THIRD- AND FOURTH-ORDER DOUGLAS–KROLL–HESS TERMS

1. Premises and conventions

Hartree atomic units, ħ = m = e = 1, so c = 1/α_fs, with α_fs the fine-structure constant.

H = cα·p + βc² + V, with V a scalar electrostatic potential. Hence βV = Vβ.

Even operators commute with β; odd operators anticommute with β. Even·even and odd·odd are even; even·odd is odd.

"Order" counts powers of V. Subscripts on E and O give the order. All identities are between formal power series in V; no convergence is assumed.

[A,B] = AB − BA. The rest energy c² is subtracted from the upper block at the end.

2. Free-particle step

Define
E_p = √(c²p² + c⁴), A = √((E_p + c²)/(2E_p)), R = cα·p/(E_p + c²), U₀ = A(1 + βR).

R is odd and Hermitian, so (βR)† = Rβ = −βR. Also R² = (E_p − c²)/(E_p + c²), so A²(1 + R²) = 1 and U₀ is unitary.

Write D = cα·p + βc² = (E_p + c²)R + βc². βR anticommutes with D, therefore
U₀DU₀† = A²(1 + βR)²D = A²(1 − R² + 2βR)D.
Odd part: A²(2c²R − 2c²R) = 0.
Even part: A²β[2c⁴/(E_p + c²) + 2(E_p − c²)] = βE_p.

For V use βRVβR = −RVR:
U₀VU₀† = A(V + RVR)A + βA[R,V]A.

Result: H₁ = E₀ + E₁ + O₁ with
E₀ = βE_p, E₁ = A(V + RVR)A, O₁ = βA[R,V]A.

3. General unitary U₁

Let W₁ be odd, anti-Hermitian and of first order. Take real coefficients and the normalisation a₀ = a₁ = 1:
U₁ = 1 + W₁ + a₂W₁² + a₃W₁³ + a₄W₁⁴ + …

U₁† follows from W₁ → −W₁. In U₁U₁† = 1,
W₁²: 2a₂ − 1 = 0, so a₂ = 1/2;
W₁⁴: 2a₄ − 2a₃ + a₂² = 0, so a₄ = a₃ − 1/8.
a₃ stays free.

Since U₁(−W₁) = U₁(W₁)⁻¹, the series log U₁ is odd in W₁:
U₁ = exp X, X = W₁ + κW₁³ + (order 5).
Expanding the exponential gives a₃ = 1/6 + κ, so κ = a₃ − 1/6.

Then
U₁H₁U₁† = H₁ + [X,H₁] + (1/2)[X,[X,H₁]] + …

4. Collecting orders after U₁

First order, odd: O₁ + [W₁,E₀]. Set it to zero:
[W₁,E₀] = −O₁. (a)

W₁ anticommutes with β, so (a) reads W₁E_p + E_pW₁ = βO₁. In the basis where p² is diagonal,
W₁(p,p′) = βO₁(p,p′)/(E_p + E_p′).
The denominator is positive, so the solution is unique and free of a₃.

Second order:
even: [W₁,O₁] + (1/2)[W₁,[W₁,E₀]] = (1/2)[W₁,O₁] = E₂;
odd: O₂ = [W₁,E₁].

Third order:
even: (1/2)[W₁,[W₁,E₁]];
odd: O₃ = (1/2 − 1/6)[W₁,[W₁,O₁]] + κ[W₁³,E₀].

Fourth order, even, without κ:
(1/6)[W₁,[W₁,[W₁,O₁]]] + (1/24)[W₁,[W₁,[W₁,[W₁,E₀]]]].
By (a) the second term is −1/24 times the triple commutator with O₁. The sum is (1/8)[W₁,[W₁,[W₁,O₁]]].

Fourth order, even, with κ:
κ[W₁³,O₁] + (κ/2)([W₁³,[W₁,E₀]] + [W₁,[W₁³,E₀]]).
W₁ and W₁³ commute, so by the Jacobi identity the two double commutators are equal. By (a) each is −[W₁³,O₁]. The sum is κ(1 − 1/2 − 1/2)[W₁³,O₁] = 0.

So a₃ survives in the odd term O₃, but not in the even terms through fourth order.

5. Second unitary U₂

Take U₂ = exp(W₂ + …), W₂ odd, anti-Hermitian, of second order. A free cubic coefficient adds W₂³, which is of order 6.

Remove O₂:
[W₂,E₀] = −[W₁,E₁], (b)
W₂(p,p′) = β[W₁,E₁](p,p′)/(E_p + E_p′).

No first-order odd term is left for W₂ to meet. Its commutator with E₁ is odd, so the third-order even term is unchanged. At fourth order the new even terms are
[W₂,O₂] + (1/2)[W₂,[W₂,E₀]] = (1/2)[W₂,O₂].

Later unitaries have generators W_n with n ≥ 3 and meet odd terms of order 3 or higher. Their even contributions, [W_n,O_m] and [W_n,[W_n,E₀]] with m ≥ 3, start at order 6; [W_n,[W_n,E₁]] starts at order 7. Through fifth order the even terms are final:

E₃ = (1/2)[W₁,[W₁,E₁]]

E₄ = (1/2)[W₂,[W₁,E₁]] + (1/8)[W₁,[W₁,[W₁,O₁]]]

Neither contains a₃.

6. Where a₃ enters

Fifth-order even terms with κ:
from U₁: (κ/2)([W₁,[W₁³,E₁]] + [W₁³,[W₁,E₁]]) = κ[W₁³,[W₁,E₁]];
from U₂ acting on O₃: κ[W₂,[W₁³,E₀]].

Jacobi and (b):
[W₂,[W₁³,E₀]] = [[W₂,W₁³],E₀] + [W₁³,[W₂,E₀]]
= [[W₂,W₁³],E₀] − [W₁³,[W₁,E₁]].

The last term cancels the U₁ part:
ΔE₅ = (a₃ − 1/6)[[W₂,W₁³],E₀]. (c)

Consequence for levels: put G = (a₃ − 1/6)[W₂,W₁³], even, anti-Hermitian, of order 5. Then ΔE₅ = [G,E₀], and exp(G)(E₀ + … + E₅)exp(−G) reproduces the shifted operator up to order 6. The operator depends on a₃ at fifth order; its levels, as series in V, do not through that order.

7. Check on one momentum

Let E₀ = diag(ε,−ε), E₁ = diag(v,w), and let O₁ have off-diagonal element o, with ε > 0. The formulas give for the upper element
E₃ = o²(w − v)/(4ε²),
E₄ = o²(v − w)²/(8ε³) − o⁴/(8ε³).
With V scaled by λ, the exact upper root is
λ(v + w)/2 + √((ε + λ(v − w)/2)² + λ²o²),
and its λ³ and λ⁴ coefficients are these two expressions.

8. Illustration: 1s level of Hg⁷⁹⁺

Model: point nucleus, V = −Z/r, Z = 80, c = 137.036. Basis: three normalised s functions
χ_k = √(ζ_k³/π) exp(−ζ_k r), ζ_k = Zq^k, k = 0, 1, 2, with assumed ratio q = 2.

Integrals, with s = ζ_i + ζ_j:
overlap S_ij = 8(ζ_iζ_j)^(3/2)/s³,
(p²)_ij = ζ_iζ_jS_ij,
V_ij = −4Z(ζ_iζ_j)^(3/2)/s²,
(σ·p V σ·p)_ij = ζ_iζ_jV_ij.
The last line has no spin-dependent part: both gradients are radial, so their cross product vanishes.

Procedure:
– Orthonormalise and diagonalise p², with eigenvalues p_i².
– Use σ·pχ_i/p_i as lower functions. Then cσ·p becomes diag(cp_i), and the lower block of V is (σ·p V σ·p)_ij/(p_ip_j).
– The algebra of sections 2 to 6 holds for these 6×6 matrices, because it used the block structure and the diagonal p² alone.
– Form W₁ and W₂ by element-wise division, add E₀ to E_n, and take the lowest upper-block eigenvalue minus c².

Reference: the corresponding eigenvalue of the untransformed Dirac matrix in the same basis, ε_D = −3524.324 hartree.

Highest order | level (hartree) | level − ε_D (hartree)
1 | −3636.250 | −112
2 | −3523.735 | 0.589
3 | −3526.874 | −2.55
4 | −3524.433 | −0.109

The fourth-order deviation is smaller in magnitude than the second-order one. All four levels are the same for every a₃.

Z is varied up to 80 in the figure, which shows the deviations of the second-, third- and fourth-order levels from ε_D; the ratio q = 2 is held fixed, and the exponents ζ_k = Zq^k follow the charge. Towards the heavy end the third-order level falls increasingly far below the Dirac value, and the fourth-order term brings it most of the way back.

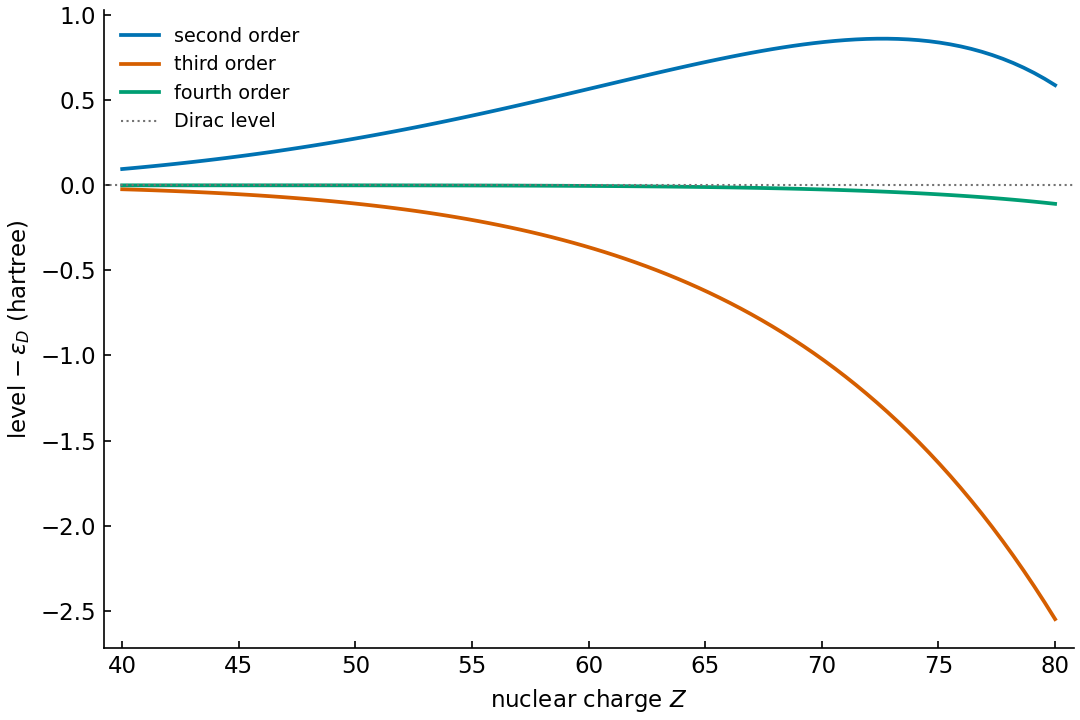

At fifth order the choice matters for the operator. Passing from a₃ = 1/6 (exponential) to a₃ = 0 (square-root form U₁ = √(1 + W₁²) + W₁) changes the upper block of E₅ by (c), a matrix of Frobenius norm 0.0283 hartree in this model.